\section*{Counting the cells of a closed dangling-bond row from three level splittings}

\subsection*{Model and data}

I consider a model row of dangling bonds on a semiconductor surface, closed by periodic boundary conditions after $N$ identical cells. Its length is $L=Na=6.0$ nm, with $N$ and the period $a$ unknown. I assume independent electrons and two sites per cell, A and B, with one orbital each. The orbitals are orthonormal and share a site energy $\varepsilon$. Nearest neighbours are coupled by $-\gamma_1$ within a cell and by $-\gamma_2$ between cells, and I choose the cell so that $\gamma_1\ge\gamma_2>0$. Degeneracies do not count spin.

The data represent a calculation of the levels of this row; they are made up for the exercise and rounded to 1 meV. I pair the highest level with the lowest, the second highest with the second lowest, and the third highest with the third lowest. The three splittings are
\begin{equation}
D_0=2.101\ \mathrm{eV},\qquad D_1=1.946\ \mathrm{eV},\qquad D_2=1.509\ \mathrm{eV}.
\end{equation}
The levels of the first pair are nondegenerate, and the others are twofold degenerate. I give each splitting an independent error with an assumed standard deviation $\sigma=1$ meV, and I treat $L$ as free of error. I want $N$, $a$, both hoppings and the band gap.

\subsection*{The translation group and Bloch's theorem}

I work in three dimensions first. A lattice translation $\mathbf t=\sum_i n_i\mathbf a_i$ acts as $(T_{\mathbf t}\psi)(\mathbf r)=\psi(\mathbf r-\mathbf t)$. The Born--von Karman conditions $\psi(\mathbf r+N_i\mathbf a_i)=\psi(\mathbf r)$ make the $N_i$-th power of $T_{\mathbf a_i}$ the identity. Since translations commute, they form the group
\begin{equation}
G=C_{N_1}\times C_{N_2}\times C_{N_3},\qquad |G|=N_1N_2N_3 .
\end{equation}
Each element of an abelian group is a class by itself, so there are $|G|$ complex irreducible representations. The squares of their dimensions add up to $|G|$, so each is one-dimensional. The number representing $T_{\mathbf a_i}$ is an $N_i$-th root of unity, which I write as $\exp(-2\pi i m_i/N_i)$ with integer $m_i$. With reciprocal vectors defined by $\mathbf b_i\cdot\mathbf a_j=2\pi\delta_{ij}$, the representations are
\begin{equation}
\chi_{\mathbf k}(\mathbf t)=e^{-i\mathbf k\cdot\mathbf t},\qquad \mathbf k=\sum_{i=1}^{3}\frac{m_i}{N_i}\,\mathbf b_i .
\end{equation}
Adding a reciprocal lattice vector to $\mathbf k$ leaves $\chi_{\mathbf k}$ unchanged, so $m_i$ counts modulo $N_i$. If $\Omega$ is the cell volume and $V=|G|\Omega$ the volume of the periodic block, each $\mathbf k$ occupies
\begin{equation}
\frac{|\mathbf b_1\cdot(\mathbf b_2\times\mathbf b_3)|}{N_1N_2N_3}=\frac{(2\pi)^3}{|G|\,\Omega}=\frac{(2\pi)^3}{V}.
\end{equation}

To obtain basis functions I form
\begin{equation}
P_{\mathbf k}=\frac{1}{|G|}\sum_{\mathbf t}e^{i\mathbf k\cdot\mathbf t}\,T_{\mathbf t},\qquad T_{\mathbf t}P_{\mathbf k}=e^{-i\mathbf k\cdot\mathbf t}P_{\mathbf k},
\end{equation}
where the second relation follows by shifting the summation index. The geometric sum $\sum_{n=0}^{N_i-1}\exp(2\pi i mn/N_i)$ equals $N_i$ when $m$ is a multiple of $N_i$ and vanishes otherwise. Hence the $P_{\mathbf k}$ are mutually orthogonal projectors that add up to the identity. A Hamiltonian that commutes with every $T_{\mathbf t}$ commutes with them, so I can choose its eigenfunctions to satisfy $\psi_{\mathbf k}(\mathbf r-\mathbf t)=e^{-i\mathbf k\cdot\mathbf t}\psi_{\mathbf k}(\mathbf r)$. In $u_{\mathbf k}=e^{-i\mathbf k\cdot\mathbf r}\psi_{\mathbf k}$ the two phases produced by a translation cancel, which gives Bloch's theorem:
\begin{equation}
\psi_{\mathbf k}(\mathbf r)=e^{i\mathbf k\cdot\mathbf r}u_{\mathbf k}(\mathbf r),\qquad u_{\mathbf k}(\mathbf r-\mathbf t)=u_{\mathbf k}(\mathbf r).
\end{equation}

\subsection*{Levels of the row}

For my row the group is $C_N$, and the allowed values $k=2\pi m/(Na)$ each occupy a length $2\pi/L=1.05$ nm$^{-1}$. Projecting the orbital on site $s$ and normalising gives
\begin{equation}
|k,s\rangle=\frac{1}{\sqrt N}\sum_{n=0}^{N-1}e^{ikna}\,|n,s\rangle .
\end{equation}
The orbital $|n,\mathrm B\rangle$ couples to $|n,\mathrm A\rangle$ and $|n+1,\mathrm A\rangle$, so in the order A, B the Hamiltonian reduces to the blocks
\begin{equation}
H_k=\begin{pmatrix}\varepsilon&-\gamma_1-\gamma_2e^{-ika}\\-\gamma_1-\gamma_2e^{ika}&\varepsilon\end{pmatrix}.
\end{equation}
Their eigenvalues are $\varepsilon\pm|\gamma_1+\gamma_2e^{ika}|$, and the splitting $D_m$ at a given $m$ obeys
\begin{equation}\label{eq:split}
D_m^2=4(\gamma_1+\gamma_2)^2-16\gamma_1\gamma_2\sin^2\frac{\pi m}{N}.
\end{equation}
It decreases strictly from $m=0$ to $m=N/2$. The labels $m$ and $-m$ have equal energies and are distinct representations for $0<m<N/2$. My three data therefore belong to $|m|=0,1,2$, and the degeneracy of the third pair requires $N\ge5$.

\subsection*{The number of cells and its error}

Differences of squares remove the first term of \eqref{eq:split}, and their ratio removes the hoppings:
\begin{equation}\label{eq:ratio}
Q=\frac{D_0^2-D_2^2}{D_0^2-D_1^2}=\frac{\sin^2(2\pi/N)}{\sin^2(\pi/N)}=2+2\cos\frac{2\pi}{N},\qquad N=\frac{2\pi}{\arccos(Q/2-1)}.
\end{equation}
I propagate errors to first order. Differentiating the ratio gives
\begin{equation}
\delta Q=\frac{2\left[(1-Q)D_0\,\delta D_0+QD_1\,\delta D_1-D_2\,\delta D_2\right]}{D_0^2-D_1^2}.
\end{equation}
Independent errors add in quadrature. Treating $N$ as continuous, I have $dQ/dN=4\pi\sin(2\pi/N)/N^2$, so
\begin{equation}\label{eq:errN}
\sigma_Q=\frac{2\sigma\sqrt{(Q-1)^2D_0^2+Q^2D_1^2+D_2^2}}{D_0^2-D_1^2},\qquad \sigma_N=\frac{N^2\,\sigma_Q}{4\pi\sin(2\pi/N)}.
\end{equation}
The data yield $Q=3.407\pm0.027$ and $N=7.95\pm0.19$. The nearest integer is $8$, and its value of $Q$ lies $0.27$ standard deviations from the observed ratio. The integers below and above it lie $5.9$ and $4.6$ standard deviations away. Since $Q$ increases with $N$, the remaining integers are farther still. I adopt $N=8$, which gives $a=0.75$ nm, and hold this integer fixed for the hoppings and the gap.

The curve of $Q$ against $N$, which is independent of the hoppings, flattens as cells are added, so the points that mark integer $N$ lie ever closer in $Q$. The horizontal lines stand one standard deviation, $\sigma_Q=0.027$, above and below the observed ratio $Q=3.407$. Only the point at $N=8$ falls between them.

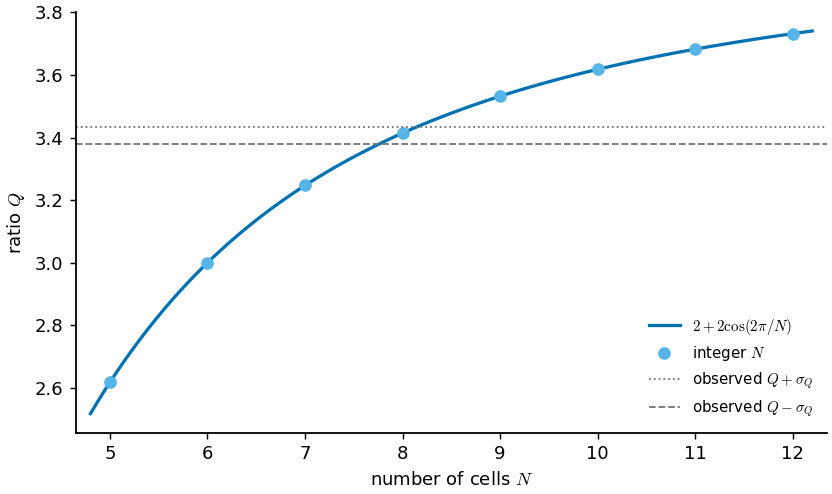

\subsection*{Gap and hoppings}

Because $N$ is even, $k=\pi/a$ is allowed, and the gap between the bands is $D_g=D_{N/2}=2(\gamma_1-\gamma_2)$. For $N=8$ the squared sine in \eqref{eq:split} is $0$, $1/2$ and $1$ at $m=0$, $2$ and $4$. Thus $D_2^2$ is the mean of $D_0^2$ and $D_g^2$. With $D_0=2(\gamma_1+\gamma_2)$ I obtain
\begin{equation}\label{eq:inv}
D_g=\sqrt{2D_2^2-D_0^2},\qquad \gamma_{1,2}=\frac{D_0\pm D_g}{4}.
\end{equation}
The variations are
\begin{equation}
\delta D_g=\frac{2D_2\,\delta D_2-D_0\,\delta D_0}{D_g},\qquad \delta\gamma_{1,2}=\frac14\left[\left(1\mp\frac{D_0}{D_g}\right)\delta D_0\pm\frac{2D_2}{D_g}\,\delta D_2\right],
\end{equation}
and the standard deviations follow as
\begin{equation}
\sigma_g=\frac{\sigma\sqrt{D_0^2+4D_2^2}}{D_g},\qquad \sigma_{1,2}=\frac{\sigma}{4}\sqrt{\left(1\mp\frac{D_0}{D_g}\right)^2+\frac{4D_2^2}{D_g^2}}.
\end{equation}
The inferred parameters of the model are
\begin{equation}
\begin{aligned}
D_g&=(374\pm10)\ \mathrm{meV},\\
\gamma_1&=(618.8\pm2.3)\ \mathrm{meV},\\
\gamma_2&=(431.7\pm2.6)\ \mathrm{meV}.
\end{aligned}
\end{equation}
Inserted in \eqref{eq:split}, they return $D_1=1.9463$ eV, within $\sigma$ of the datum that \eqref{eq:inv} does not use.

The gap error is $9.8$ times the reading error, and it enters the two hoppings with opposite signs. Their covariance is $(\sigma^2-\sigma_g^2)/16$, corresponding to a correlation coefficient of $-0.986$. An independent reading of $D_g$ with error $\sigma$ would, by \eqref{eq:inv}, reduce each hopping error to $\sqrt2\,\sigma/4=0.35$ meV.

\subsection*{What the three splittings leave open}

The count of cells rests on the spacing $2\pi/N$ of the allowed values of $ka$, which shrinks as cells are added. For large $N$ at fixed hoppings, $Q\to4$, the three splittings approach $D_0$, and $D_0^2-D_1^2\simeq16\pi^2\gamma_1\gamma_2/N^2$. Equation \eqref{eq:errN} then becomes
\begin{equation}
\sigma_N\simeq\frac{\sqrt{26}\,D_0\,\sigma}{64\pi^4\gamma_1\gamma_2}\,N^5 .
\end{equation}
For a row with the inferred hoppings and twice as many cells, the full formula \eqref{eq:errN} gives $\sigma_Q=0.12$, whereas adding one cell changes $Q$ by $0.017$. Three splittings of the same precision would not single out an integer there.

Finally I relax the premise of equal site energies. Site energies $\varepsilon\pm\Delta$ preserve the translation group and add $4\Delta^2$ to every $D_m^2$. This constant cancels in $Q$, and $D_2^2$ remains the mean of $D_0^2$ and $D_g^2$. The hoppings become
\begin{equation}
\gamma_{1,2}=\frac14\left(\sqrt{D_0^2-4\Delta^2}\pm\sqrt{D_g^2-4\Delta^2}\right),\qquad |\Delta|\le\frac{D_g}{2}.
\end{equation}
At the end of this range, equal hoppings of $517$ meV with $|\Delta|=187$ meV reproduce the same spectrum. My values of $N$, $a$ and $D_g$ therefore hold for the whole family, while the difference between $\gamma_1$ and $\gamma_2$ that I inferred rests on the premise $\Delta=0$.